# Simmons–Taylor occupancy from three trap levels

**Claim.** Traps that share one ratio $c_n/c_p$ of capture coefficients have, under steady excitation with $F_n-F_p\gg kT$, an occupancy with two Fermi-like steps. Between the steps lies a plateau at $c_n n/(c_n n+c_p p)$. Three levels, solved in closed form, show both steps and the plateau.

## 1. Premises and conventions

- Free electrons have density $n$ above the mobility edge $E_c$. Free holes have density $p$ below the mobility edge $E_v$. Energies are electron energies, with $E_v=0$ in the numbers.
- Free carriers are non-degenerate and define the quasi-Fermi levels $F_n$, $F_p$:
$$n=N_c\,e^{(F_n-E_c)/kT},\qquad p=N_v\,e^{(E_v-F_p)/kT}.$$
- $n$ and $p$ are held constant in time, with $F_n\ge F_p$.
- A trap level at energy $E$ holds zero or one electron. Degeneracy factors are absorbed in $E$.
- Traps exchange carriers with the two bands, not with each other. Emission is thermal, and its coefficients keep their equilibrium values under excitation.
- $r=c_n/c_p$ is the same for all levels considered.

The equilibrium occupancy is the Fermi function
$$\Phi(E;\mu)=\frac{1}{1+e^{(E-\mu)/kT}}$$
with $\mu=F$, the common Fermi level.

**Emission coefficients.** In equilibrium, exchange with each band balances separately. For the conduction band, with equilibrium density $n_0$,
$$e_n\Phi=c_n n_0(1-\Phi)\;\Rightarrow\; e_n=c_n n_0\,e^{(E-F)/kT}=c_nN_c\,e^{(E-E_c)/kT}.$$
For the valence band, in the same way,
$$e_p=c_pN_v\,e^{(E_v-E)/kT}.$$
Written with the excited densities, the same coefficients are
$$e_n=c_n n\,e^{(E-F_n)/kT},\qquad e_p=c_p p\,e^{(F_p-E)/kT}.$$

## 2. One level

An empty level fills by electron capture (rate $c_n n$) and by hole emission (rate $e_p$). A full level empties by hole capture (rate $c_p p$) and by electron emission (rate $e_n$). The probabilities of empty and full obey
$$\frac{d}{dt}\begin{pmatrix}1-f\\ f\end{pmatrix}=\begin{pmatrix}-(c_nn+e_p)&c_pp+e_n\\ c_nn+e_p&-(c_pp+e_n)\end{pmatrix}\begin{pmatrix}1-f\\ f\end{pmatrix}.$$
The eigenvalues are $0$ and $-(c_nn+c_pp+e_n+e_p)$, so every initial occupancy decays to the steady state
$$f=\frac{c_nn+e_p}{c_nn+c_pp+e_n+e_p}.$$

**Reduced form.** Divide numerator and denominator by $c_nn+c_pp$. Define
$$f_0=\frac{c_nn}{c_nn+c_pp}=\frac{rn}{rn+p},\qquad x=\frac{e_n}{c_nn+c_pp},\qquad y=\frac{e_p}{c_nn+c_pp}.$$
Then
$$\boxed{f=\frac{f_0+y}{1+x+y}},\qquad x=e^{(E-E_{tn})/kT},\qquad y=e^{(E_{tp}-E)/kT}.$$
The trap quasi-Fermi levels are the energies at which $x=1$ and $y=1$:
$$E_{tn}=F_n+kT\ln\frac{c_nn+c_pp}{c_nn}=F_n-kT\ln f_0,$$
$$E_{tp}=F_p-kT\ln\frac{c_nn+c_pp}{c_pp}=F_p+kT\ln(1-f_0).$$
At $E_{tn}$, electron emission equals the sum of the two capture rates. At $E_{tp}$, hole emission does.

**Two small quantities.** The product $xy$ does not depend on $E$:
$$\delta\equiv xy=e^{-(E_{tn}-E_{tp})/kT}=f_0(1-f_0)\,\eta^2,\qquad \eta\equiv e^{-(F_n-F_p)/2kT}\le 1.$$
Since $f_0(1-f_0)\le\tfrac14$, it follows that $\delta\le\eta^2/4$.

## 3. The three-level model

Place one level at $E_{tp}$, one at $E_{tn}$, and one at the energy $E_*$ where $f=f_0$.

**Position of $E_*$.** Setting $f_0+y=f_0(1+x+y)$ gives $(1-f_0)\,y=f_0\,x$. With $xy=\delta$,
$$x_*=(1-f_0)\,\eta,\qquad y_*=f_0\,\eta,$$
$$E_*=\frac{F_n+F_p}{2}+kT\ln\frac{c_pp}{c_nn}.$$
Both $x_*$ and $y_*$ are below 1, so $E_{tp}<E_*<E_{tn}$.

**Occupancies.** At $E_{tp}$, $y=1$ and $x=\delta$. At $E_{tn}$, $x=1$ and $y=\delta$. Hence
$$f(E_{tp})=\frac{1+f_0}{2+\delta},\qquad f(E_*)=f_0,\qquad f(E_{tn})=\frac{f_0+\delta}{2+\delta}.$$
For $\delta\to0$ the outer values become $(1+f_0)/2$ and $f_0/2$. The first is halfway between 1 and the plateau; the second is halfway between the plateau and 0.

**Slope at the middle level.** With $dx/dE=x/kT$ and $dy/dE=-y/kT$,
$$kT\frac{df}{dE}=-\frac{f_0x+(1-f_0)y+2\delta}{(1+x+y)^2}.$$
The occupancy falls monotonically with energy. At $E_*$,
$$kT\left.\frac{df}{dE}\right|_{E_*}=-f_0(1-f_0)\,\frac{2\eta}{1+\eta}.$$
At $\eta=1$ this is the slope of a Fermi function at occupancy $f_0$. The factor $2\eta/(1+\eta)$ therefore measures the flattening by excitation, and it tends to zero as $F_n-F_p$ grows.

## 4. Numbers

The parameters below are those of a model system, at 300 K.

| Assumed parameter | Value |
|---|---|
| $E_c-E_v$ | 1.8 eV |
| $N_c=N_v$ | 2 × 10²⁰ cm⁻³ |
| $n$ | 10⁸ cm⁻³ |
| $p$ | 5 × 10⁷ cm⁻³ |
| $r=c_n/c_p$ | 2 |

**Steps.**

1. $kT$ = 25.9 meV.
2. Plateau value: $f_0$ = 0.800.
3. Free-carrier levels: $F_n$ = 1.068 eV and $F_p$ = 0.7502 eV, a splitting of 0.318 eV.
4. Shifts: $E_{tn}-F_n$ = 5.77 meV and $F_p-E_{tp}$ = 41.6 meV.
5. Small quantities: $\eta$ = 0.00215 and $\delta$ = 7.39 × 10⁻⁷.

The two shifts differ because electron capture is faster than hole capture here. The step belonging to the slower capture process is shifted further from its free-carrier level.

**Dependence on excitation.** Multiply $n$ and $p$ by a common factor. Then $f_0$ stays fixed while $F_n-F_p$ changes. The last row is the case above.

| $F_n-F_p$ (eV) | $\delta$ | $f(E_{tp})$ | $f(E_*)$ | $f(E_{tn})$ | $2\eta/(1+\eta)$ |
|---|---|---|---|---|---|
| 0 | 0.160 | 0.8333 | 0.8000 | 0.4444 | 1 |
| 0.1 | 0.00334 | 0.8985 | 0.8000 | 0.4010 | 0.253 |
| 0.2 | 6.99 × 10⁻⁵ | 0.9000 | 0.8000 | 0.4000 | 0.0409 |
| 0.318 | 7.39 × 10⁻⁷ | 0.9000 | 0.8000 | 0.4000 | 0.00429 |

The limits for $\delta\to0$ are 0.9000, 0.8000 and 0.4000.

**Equilibrium row.** For $F_n=F_p=F$, the boxed formula reduces to $\Phi(E;F)$, a single step. The levels $E_{tn}$ and $E_{tp}$ still differ, by $-kT\ln[f_0(1-f_0)]\ge kT\ln4$. A separation of this origin alone makes no plateau.

The occupancy $f$ is plotted against the level energy $E$ for the four splittings $F_n-F_p$ of the table, with $f_0$ = 0.800 and the temperature of 300 K held fixed. All curves pass through $f_0$ at the same energy, $E_*$ = 0.873 eV. As the splitting grows, the single Fermi step separates into two steps with a widening plateau between them.

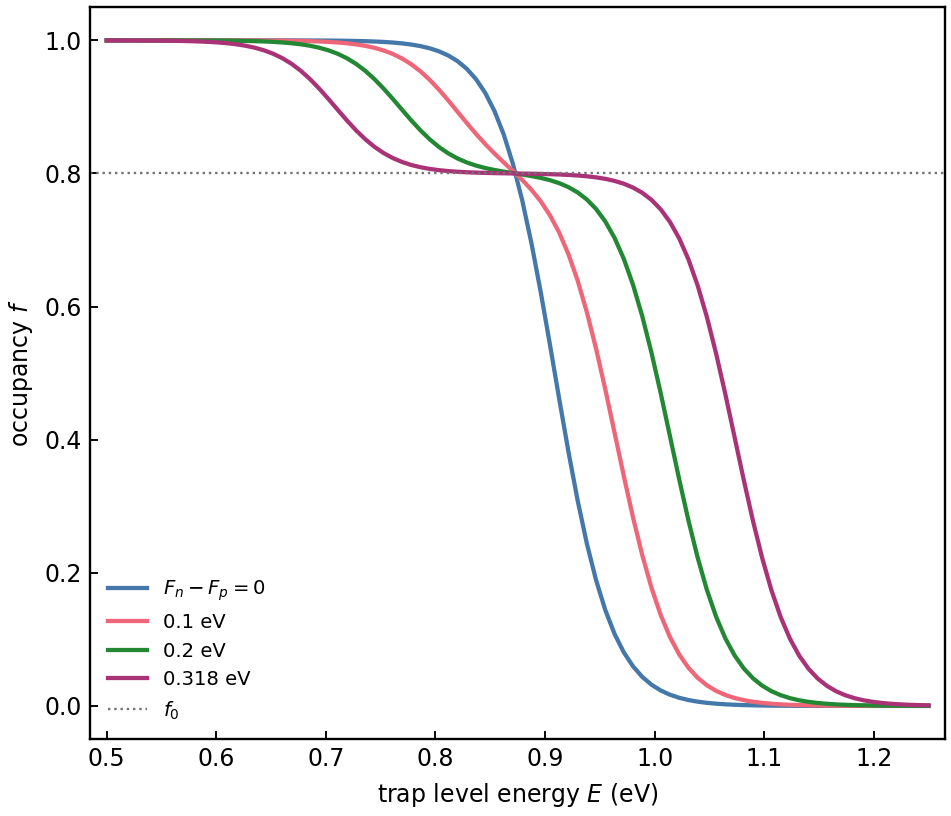

## 5. The general statement for a continuum

A continuum of levels with common $r$ has the occupancy $f(E)$ of section 2 at each energy. The density of states does not enter $f(E)$, since $n$ and $p$ are given. The Simmons–Taylor form is the weighted sum of two Fermi steps:
$$G(E)=f_0\,\Phi(E;E_{tn})+(1-f_0)\,\Phi(E;E_{tp})=\frac{f_0}{1+x}+\frac{(1-f_0)\,y}{1+y}.$$

**Its error.** Split $f$ in the same way,
$$f=f_0\frac{1+y}{1+x+y}+(1-f_0)\frac{y}{1+x+y},$$
and subtract term by term:
$$f-G=\frac{\delta}{1+x+y}\left[\frac{f_0}{1+x}-\frac{1-f_0}{1+y}\right].$$
The bracket is a difference of two positive numbers, each below 1. Therefore
$$\boxed{|f(E)-G(E)|<\delta=e^{-(E_{tn}-E_{tp})/kT}\quad\text{for every }E.}$$

**Reading of $G$ for small $\delta$.**

- Around $E_{tn}$: $f\to f_0\,\Phi(E;E_{tn})$, a Fermi step of height $f_0$.
- Around $E_{tp}$: $1-f\to(1-f_0)\,[1-\Phi(E;E_{tp})]$, a Fermi step of height $1-f_0$.
- In between: $f\to f_0$.

**Width of the plateau.** From the boxed formula of section 2,
$$f-f_0=\frac{(1-f_0)\,y-f_0\,x}{1+x+y}.$$
Between the steps, at a distance of at least $m\,kT$ from both, $x$ and $y$ are at most $e^{-m}$, so $|f-f_0|<e^{-m}$. This window has width $E_{tn}-E_{tp}-2m\,kT$. For $m$ = 5, the model has a window of 106 meV in which $f$ departs from $f_0$ by less than 0.00674.

## 6. Three levels against the general statement

| Level | $E$ (eV) | $f$, closed form | $G$ | $f-G$ |
|---|---|---|---|---|
| $E_{tp}$ | 0.7085 | 0.9000 | 0.9000 | 2.59 × 10⁻⁷ |
| $E_*$ | 0.8731 | 0.8000 | 0.8000 | 4.42 × 10⁻⁷ |
| $E_{tn}$ | 1.074 | 0.4000 | 0.4000 | 7.39 × 10⁻⁸ |

All three differences are below $\delta$ = 7.39 × 10⁻⁷, as the bound requires. The three-level model thus contains both half-height points and the plateau value of the continuum result.

## 7. Use: holes trapped in an exponential tail

Take tail states above $E_v$ with density
$$g(E)=g_0\,e^{-(E-E_v)/E_0}.$$
The assumed values are $g_0$ = 10²¹ eV⁻¹ cm⁻³ and $E_0$ = 50 meV. All these states share the ratio $r$ of section 4. A trapped hole is an empty tail state, so $p_t=\int g\,(1-f)\,dE$ over the gap.

Replace $f$ by $G$ and extend the integral to the whole energy axis. With $\alpha=kT/E_0<1$, each step contributes through
$$\int_{-\infty}^{\infty}\frac{e^{-\alpha u}}{1+e^{-u}}\,du=\frac{\pi}{\sin\pi\alpha}.$$
The sum of the two contributions is
$$p_t=\frac{\pi g_0kT}{\sin\pi\alpha}\left[(1-f_0)\,e^{-(E_{tp}-E_v)/E_0}+f_0\,e^{-(E_{tn}-E_v)/E_0}\right].$$
Inserting the trap quasi-Fermi levels gives
$$p_t=\frac{\pi g_0kT}{\sin\pi\alpha}\left[(1-f_0)^{1-\alpha}e^{-(F_p-E_v)/E_0}+f_0^{1+\alpha}e^{-(F_n-E_v)/E_0}\right].$$

**Numbers.** $\alpha$ = 0.517 and $p_t$ = 1.14 × 10¹³ cm⁻³. Integrating the full steady-state $f$ numerically from $E_v$ to $E_c$ gives 1.14 × 10¹³ cm⁻³. The relative difference is 4 × 10⁻⁶.

**Effect of recombination traffic.** A single Fermi step at $F_p$ would give the first term without the factor $(1-f_0)^{1-\alpha}$. Here that factor is 0.460. Two changes compete in it: the plateau lowers the hole occupancy by $1-f_0$, and the shift of $E_{tp}$ towards $E_v$ raises the number of states by $(1-f_0)^{-\alpha}$. Since $\alpha<1$, the lowering wins.

## 8. Problems

**1.** Both free densities double. How do the steps and the plateau move?

*Solution.* $f_0$ depends on $n/p$ and stays fixed. $F_n$ rises and $F_p$ falls by $kT\ln2$ each, and $E_{tn}$ and $E_{tp}$ follow them. Each step moves by 17.9 meV, and the plateau widens by twice that.

**2.** For given $n$ and $p$, which ratio $r$ brings the two steps closest together?

*Solution.* The separation is
$$E_{tn}-E_{tp}=F_n-F_p-kT\ln[f_0(1-f_0)].$$
It is smallest at $f_0=\tfrac12$, which means $r=p/n$. Both shifts then equal $kT\ln2$. For the densities of section 4 this ratio is 0.500.

**3.** The tail of section 7 is given the ratio found in problem 2, at unchanged $n$ and $p$. By what factor does the first term of $p_t$ change?

*Solution.* $F_p$ is unchanged, so the factor is
$$\left(\frac{1/2}{1-f_0}\right)^{1-\alpha},$$
with $f_0$ the old plateau value. It equals 1.56.